MULTIPLE-SERIES CONNECTION IN A BRIDGE OF FOUR QUANTUM HALL BARS

LECTURER: Your attempt is wrong, so the board carries the heading WRONG ATTEMPT before you write a line. State the circuit first.

STUDENT: Four model Hall bars sit on the plateau with R_H = h/(2e²) = 12906.4 Ω and zero longitudinal resistance. The bridge has four corners A, B, C, D, each a metal node without resistance. Bar 1 joins A to B, bar 2 joins B to C, bar 3 joins A to D, and bar 4 joins D to C. A current I = 0.04 mA enters at A and leaves at C. A voltmeter that draws no current reads V_B − V_D.

LECTURER: And the leads?

STUDENT: Each bar end is tied to its corner by n = 3 leads, which run to three successive contacts on the bar's perimeter. This is Delahaye's multiple-series connection. The resistance r of a lead includes that of its contact. I assume r = 3 Ω for every lead of bar 1 and r = 1 Ω for every lead of bars 2, 3 and 4. I want the relative deviation that the leads feign between the bars:

Δ = R₁R₄/(R₂R₃) − 1,

where R₁ to R₄ are the resistances of the bars measured from corner to corner.

WRONG ATTEMPT

STUDENT: Let i be the current through a bar.

(W1) The n leads at one end have equal resistance and run from one node to one equipotential edge, so each carries i/n.

(W2) The voltage lost in the leads is then ri/n at each end.

(W3) The bar's resistance from corner to corner is R_H + 2r/n.

(W4) Bars 2, 3 and 4 are alike, so Δ = R₁/R₂ − 1. With n = 3 this gives Δ = 1.03 × 10⁻⁴.

LECTURER: That is the wrong answer. Which voltage would the meter show if it were right?

STUDENT: The current divides between the branches A–B–C and A–D–C. The first carries I(R₃ + R₄)/S and the second I(R₁ + R₂)/S, with S = R₁ + R₂ + R₃ + R₄. Subtracting the drops across bars 1 and 3 from V_A gives

V_B − V_D = I(R₂R₃ − R₁R₄)/S.

With R₂ = R₃ = R₄ = R and R₁ = R(1 + Δ) this becomes

V_B − V_D = −IRΔ/(4 + Δ).

My Δ puts −0.0133 mV on the meter.

LECTURER: The bridge algebra is sound. The fault lies in the Δ you feed into it.

THE SYMPTOM

STUDENT: I don't see one. Equal resistors in parallel share the current equally.

LECTURER: They do if both ends of each resistor are at common potentials. Test that on the bar. In the Ricketts–Kemeny circuit, contact k connects to an inner node of potential P_k through a resistance R_H/2. Count the current I_k as positive when it enters the bar, and number the contacts in the direction in which the edge carries its potential. Between neighbouring inner nodes sits a generator:

P_k − P_(k−1) = (R_H/2)(I_k + I_(k−1)).

What is the potential of the contact itself?

STUDENT: V_k = P_k + (R_H/2)I_k. Subtracting the same expression for contact k − 1 gives

V_k − V_(k−1) = (R_H/2)(I_k + I_(k−1)) + (R_H/2)(I_k − I_(k−1)) = R_H I_k.   (1)

LECTURER: Now walk round a loop at corner A: from the node through lead 1 to contact 1, along the edge to contact 2, and back through lead 2. Use your equal currents.

STUDENT: The two lead drops are both ri/n, so they cancel. The edge contributes R_H i/n. The loop doesn't close.

LECTURER: By how much, for bar 1?

STUDENT: My own bridge gives bar 1 the current i = 2I/(4 + Δ) = 0.0200 mA. The mismatch is R_H i/3 = 86.0 mV, while a lead drops 0.0200 mV. Kirchhoff's voltage law fails.

LECTURER: That is the symptom: equal currents would need equal contact potentials, and by (1) they make the potentials unequal.

THE FAULTY LINE

STUDENT: But you call it an equipotential edge. Is that wrong?

LECTURER: The edge is equipotential between contacts, and it stays so across a contact that carries no current, because (1) then gives V_k = V_(k−1). At a contact that feeds in a current I_k, the potential steps up by R_H I_k. Line (W1) treats the edge as equipotential and then sends current into it at three places. That is the faulty line; (W2) and (W3) inherit it.

STUDENT: Then what replaces equal sharing?

LECTURER: The same loop, with the currents left free. The node potential can be written through either lead:

V_A = V₁ + rI₁ = V₂ + rI₂.

Insert V₂ − V₁ = R_H I₂.

STUDENT: That gives rI₁ = (R_H + r)I₂, so I₂/I₁ = r/(R_H + r). The second lead competes against R_H, and the first lead's drop is all that drives it.

THE MENDED DERIVATION

LECTURER: Do it for n leads. Let U be the edge potential that arrives at the A end from the B end, and put V₀ = U. Lead k obeys

I_k = (V_A − V_k)/r.   (2)

STUDENT: Equating (1) and (2) gives r(V_k − V_(k−1)) = R_H(V_A − V_k). I write the left bracket as (V_A − V_(k−1)) − (V_A − V_k) and collect terms:

V_A − V_k = q(V_A − V_(k−1)),   q = r/(R_H + r).   (3)

By (2) the lead currents follow the same rule, I_(k+1) = qI_k.

LECTURER: With ε = r/R_H we have q = ε/(1 + ε), which tends to ε for small ε. Each further lead therefore carries a current smaller by a factor of order r/R_H. What leaves the A end?

STUDENT: Call the outgoing potential W = V_n. Applying (3) n times gives

V_A − W = qⁿ(V_A − U).   (4)

LECTURER: The B end obeys the same rule, with W arriving and U leaving:

V_B − U = qⁿ(V_B − W).   (5)

Subtract (5) from (4).

STUDENT: I get (V_A − V_B) − (W − U) = qⁿ[(V_A − V_B) + (W − U)], hence

W − U = (V_A − V_B)(1 − qⁿ)/(1 + qⁿ).

LECTURER: And the current through the bar?

STUDENT: Summing (1) over the contacts at the A end, the intermediate potentials cancel and i = (W − U)/R_H. The corner-to-corner resistance is

(V_A − V_B)/i = R_H(1 + qⁿ)/(1 − qⁿ) = R_H(1 + δ),   δ = 2qⁿ/(1 − qⁿ).   (6)

LECTURER: For small ε the leading term is δ ≈ 2(r/R_H)ⁿ. The factor 2 counts the two ends.

STUDENT: I still object. The second and third leads carry hardly any current. How can they repair an error that the first lead causes?

LECTURER: Look at what has to be repaired. After contact 1 the edge falls short of V_A by rI₁. To raise the edge by nearly that amount, contact 2 needs a current of about rI₁/R_H, by (1). A small current suffices because R_H converts it into the missing voltage. Equation (3) says that each contact leaves the fraction q of the shortfall it receives.

STUDENT: Give me the currents for bar 1, as fractions of i.

LECTURER: The sum of the geometric series fixes them: I_k/i = (1 − q)q^(k−1)/(1 − qⁿ). In the order in which the edge meets the contacts, they are:

lead 1:  0.999768
lead 2:  2.32 × 10⁻⁴
lead 3:  5.40 × 10⁻⁸

STUDENT: If I reverse the magnetic field, the edge runs the other way round. Does the result change?

LECTURER: The order of the contacts reverses, so the main current moves to the contact that is now met first. With equal leads on a bar, (6) contains r and n but no sense of rotation, so the resistance stays the same.

STUDENT: Why did nobody stop me with a single lead? My (W3) gives R_H + 2r there, which is surely right.

LECTURER: It is. For n = 1, q/(1 − q) = r/R_H, and (6) also gives R_H + 2r. With one lead there is nothing to share, so the slip has no effect. Compare the relative excess of bar 1 over R_H as leads are added:

n = 1:  equal sharing 4.65 × 10⁻⁴,  equation (6) 4.65 × 10⁻⁴
n = 2:  equal sharing 2.32 × 10⁻⁴,  equation (6) 1.08 × 10⁻⁷
n = 3:  equal sharing 1.55 × 10⁻⁴,  equation (6) 2.51 × 10⁻¹¹

STUDENT: Is there any limit in which my rule survives?

LECTURER: Let r grow far beyond nR_H. Then q tends to 1, the lead currents become equal, and δ tends to 2r/(nR_H). Your rule needs leads that dominate the Hall resistance. Here r/R_H is 2.32 × 10⁻⁴ for bar 1, at the opposite end.

The plot below shows the relative excess of a bar's corner-to-corner resistance over R_H against r/R_H, with n = 3 equal leads at each end. The two rules merge when r/R_H is large, but towards small r/R_H equation (6) falls far more steeply. At the marked ratio of bar 1, equal sharing overstates the excess by a factor of 6.17 × 10⁶.

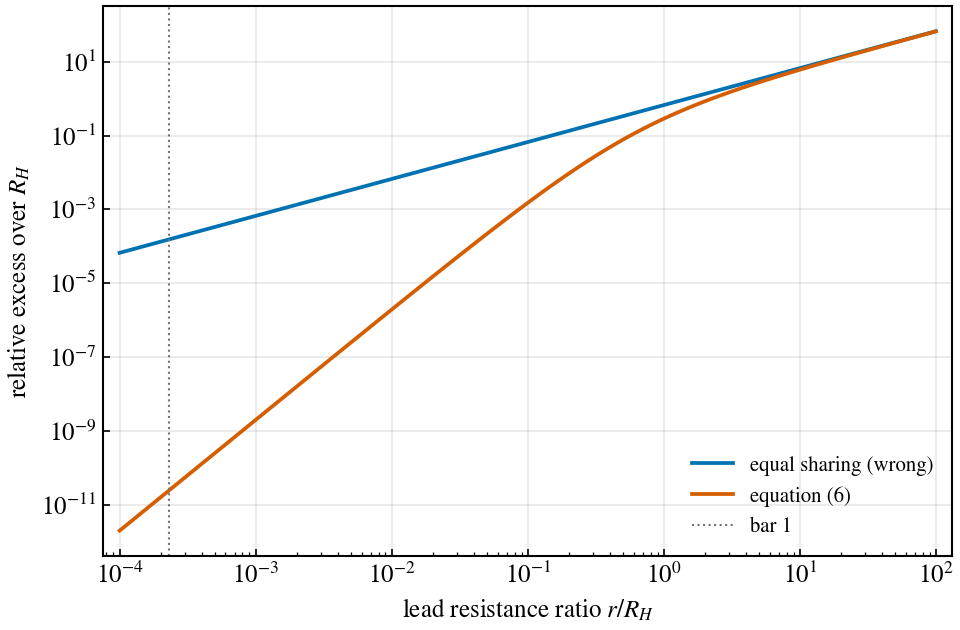

THE SIZE OF THE ERROR IN THE BRIDGE

STUDENT: Then I replace (W4). Bar 1 has δ₁ = 2.51 × 10⁻¹¹, and the other three have δ = 9.30 × 10⁻¹³. The deviation is

Δ = (1 + δ₁)/(1 + δ) − 1 = (δ₁ − δ)/(1 + δ) = 2.42 × 10⁻¹¹.

LECTURER: And the meter?

STUDENT: V_B − V_D = −IRΔ/(4 + Δ) with R = R_H(1 + δ), which gives −3.12 × 10⁻⁹ mV. The minus sign says that B lies below D, because bar 1 has the larger resistance.

LECTURER: Set the two answers side by side:

equal sharing (wrong):  Δ = 1.03 × 10⁻⁴,  V_B − V_D = −0.0133 mV
edge relation:  Δ = 2.42 × 10⁻¹¹,  V_B − V_D = −3.12 × 10⁻⁹ mV

The slip overstates the deviation by a factor of 4.27 × 10⁶. These values belong to the model bridge with its assumed leads.

STUDENT: One last objection. If all twenty-four leads had the same resistance, the bridge would balance and my Δ would be zero as well.

LECTURER: Yes. Both rules then give four equal arms, and R₂R₃ − R₁R₄ vanishes. Balance under equal leads can't tell the rules apart. The loop at a single corner can: for any r and any nonzero i, equal currents leave R_H i/n unaccounted for, while currents in the ratio q close it.